Appendix: Target utilisation of a stationary Gaussian racetrack

Conventions. The target is a flat disc of radius R, uniform thickness H and uniform density. The coordinate r is the distance from its axis. The net recession velocity of the surface, v(r), is measured along the disc normal and has the same value at all azimuths. "Stationary" means that v(r) does not change with time. The target is used until its deepest point first reaches the back face. The utilisation U is the volume removed up to that moment divided by the initial volume πR²H. Because the density is uniform, U is also the mass fraction removed.

Problem 1. From recession velocity to utilisation

Let v(r) have its largest value v_m at a radius R₀ with 0 < R₀ < R, and write g(r) = v(r)/v_m. Express U through g. Find also the fraction f of the target consumed at an earlier moment, when the deepest point has reached a depth D < H.

Solution. After a time t the depth is v(r)t. The deepest point lies at R₀ and breaks through at t_b = H/v_m. At that time the depth elsewhere is

d(r, t_b) = H g(r) ≤ H,

so the formula for the depth holds over the whole disc up to t_b. A ring between r and r + dr has area 2πr dr and loses the volume 2πr H g(r) dr. Division of the total by πR²H gives

U = (2/R²) ∫₀ᴿ r g(r) dr.   (1)

Both v_m and H have cancelled. Uniform erosion, g = 1, gives U = 1, as it must.

At the earlier moment the depth is D g(r), so H is replaced by D in the removed volume but not in the initial volume:

f = U D/H.   (2)

Equation (2) uses stationarity but no particular shape of the groove.

Problem 2. The Gaussian groove on a finite disc

Take g(r) = exp[−(r − R₀)²/(2s²)]. Here s is the standard deviation of the depth profile along the radius. Evaluate equation (1) without assuming that the groove is narrow.

Solution. Substitute x = (r − R₀)/s, so that r = R₀ + sx and dr = s dx. The limits become −a and b, with

a = R₀/s,   b = (R − R₀)/s.

The integral splits into two parts:

∫₀ᴿ r g dr = sR₀ ∫ exp(−x²/2) dx + s² ∫ x exp(−x²/2) dx,

both taken from −a to b. The first integral on the right is √(π/2) [erf(a/√2) + erf(b/√2)]. The second has the antiderivative −exp(−x²/2) and equals exp(−a²/2) − exp(−b²/2). Therefore

U = (2/R²) { sR₀ √(π/2) [erf(a/√2) + erf(b/√2)] + s² [exp(−a²/2) − exp(−b²/2)] }.   (3)

Problem 3. The narrow groove and its error

Find the limiting form U₀ of equation (3) when s is small compared with both R₀ and R − R₀. Bound the relative error made by using U₀ in place of U.

Solution. For a → ∞ and b → ∞ both error functions tend to 1 and both exponentials tend to 0. The result is

U₀ = 2√(2π) s R₀/R².   (4)

This is the area of a ring of circumference 2πR₀ and width √(2π) s, divided by the disc area πR². The width √(2π) s is that of a rectangular groove with the same depth and the same cross-section as the Gaussian.

To bound the error, extend the integral of r g(r) to the whole line −∞ < r < ∞. The term odd in x then vanishes, and the integral equals √(2π) sR₀, which is the value behind equation (4). The extension adds two pieces that the disc does not have. Beyond the rim it adds the positive amount

O = ∫ r g dr from R to ∞ = s² exp(−b²/2) + sR₀ √(π/2) erfc(b/√2).

At r < 0 it adds a negative amount −N, with

N = s² exp(−a²/2) − sR₀ √(π/2) erfc(a/√2) > 0.

Hence U = U₀ + (2/R²)(N − O). Since N and O are both positive, |N − O| is smaller than the larger of the two.

For z ≥ 0 the complementary error function obeys

erfc(z) = (2/√π) ∫₀^∞ exp[−(z + u)²] du ≤ exp(−z²),

because (z + u)² ≥ z² + u². Using this in O, dropping the subtracted term in N, and dividing by √(2π) sR₀ gives

|U/U₀ − 1| ≤ max{ exp(−a²/2)/(a√(2π)),  [1/2 + 1/(a√(2π))] exp(−b²/2) }.   (5)

The error thus falls exponentially in a² and b². The curvature of the ring brings no correction in powers of s/R₀: the surplus of area outside R₀ balances the deficit inside it, because the groove is symmetric about R₀.

Problem 4. Utilisation from the width at half depth

A profile scan gives the full width w of the groove at half its greatest depth, with both half-depth points on the disc. Rewrite equation (4) in terms of w, and show that w may be read at any time before breakthrough.

Solution. At time t the depth is D(t) g(r), where D(t) = v_m t. The half-depth points satisfy g(r) = 1/2. This condition does not contain t, so w stays fixed while the groove deepens. Taking the logarithm,

(r − R₀)² = 2s² ln 2,   w = 2s√(2 ln 2).

Substituting s = w/(2√(2 ln 2)) into equation (4) gives

U₀ = √(π/ln 2) w R₀/R².   (6)

The prefactor is 2.129. If w were inserted for s in equation (4), the utilisation would be too large by the factor 2√(2 ln 2) = 2.355.

Problem 5. A non-magnetic target with a narrow groove

A non-magnetic model target has a diameter of 100 mm and a thickness of 3 mm. The recession velocity v(r) is assumed to be stationary. A scan during a pause in the run gives these readings:

radius of the deepest point, R₀: 27 mm
full width at half depth, w: 9 mm
greatest depth, D: 1.2 mm

The profile is taken as Gaussian. Find (a) the utilisation at breakthrough, (b) the fraction already consumed and the total running time to breakthrough, and (c) the utilisation of a groove twice as wide at the same R₀.

Solution. (a) The disc radius is R = 50 mm, and the standard deviation is s = w/(2√(2 ln 2)) = 3.82 mm. Equation (4) gives

U₀ = 2√(2π) s R₀/R² = 0.207.

The distances from the groove centre to the axis and to the rim, in units of s, are a = 7.06 and b = 6.02. Equation (5) then limits the relative error of U₀ to 7.6 × 10⁻⁹, so equations (3) and (4) agree to the figures printed. At breakthrough 20.7 % of the target has been removed and 79.3 % remains. The removed volume is UπR²H = 4.88 cm³.

The sputtering yield of the target material and the ion current set v_m and hence the time to breakthrough. They do not alter U as long as g(r) stays the same.

(b) From equation (2), the fraction consumed at the pause is

f = U D/H = 8.28 %.

The depth grows in proportion to time, so breakthrough comes after H/D = 2.50 times the running time at the pause. Weighing the target at the pause tests the Gaussian assumption. Equation (2) turns the measured mass fraction lost into U = fH/D for any stationary profile, and a value different from 0.207 would show that the groove does not have the assumed shape and dimensions.

(c) Doubling w doubles s and halves both a and b. Equation (4) gives 2U₀ = 0.414, and equation (3) gives 0.413. The bound (5) on their relative difference is now 0.0066, larger than in part (a) because the tail of the wider groove reaches further over the rim. In this model, narrowing the groove from the doubled width to w lowers the utilisation from 41.3 % to 20.7 %. The deepest point reaches the back face after the same depth H in both cases, but the narrower groove has removed less material from its flanks.

The two curves run together at small w and separate for wide grooves, where equation (4) overestimates the utilisation. They show U from equation (3) and U₀ from equation (4) against the full width at half depth, with R₀ = 27 mm and R = 50 mm held fixed. At both marked widths, 9 mm and 18 mm, the difference is too small to matter on this scale.

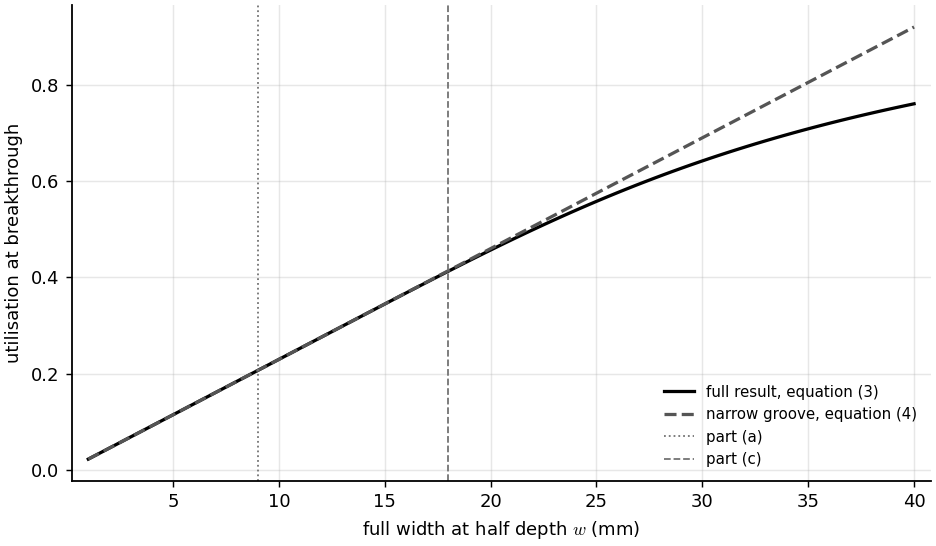

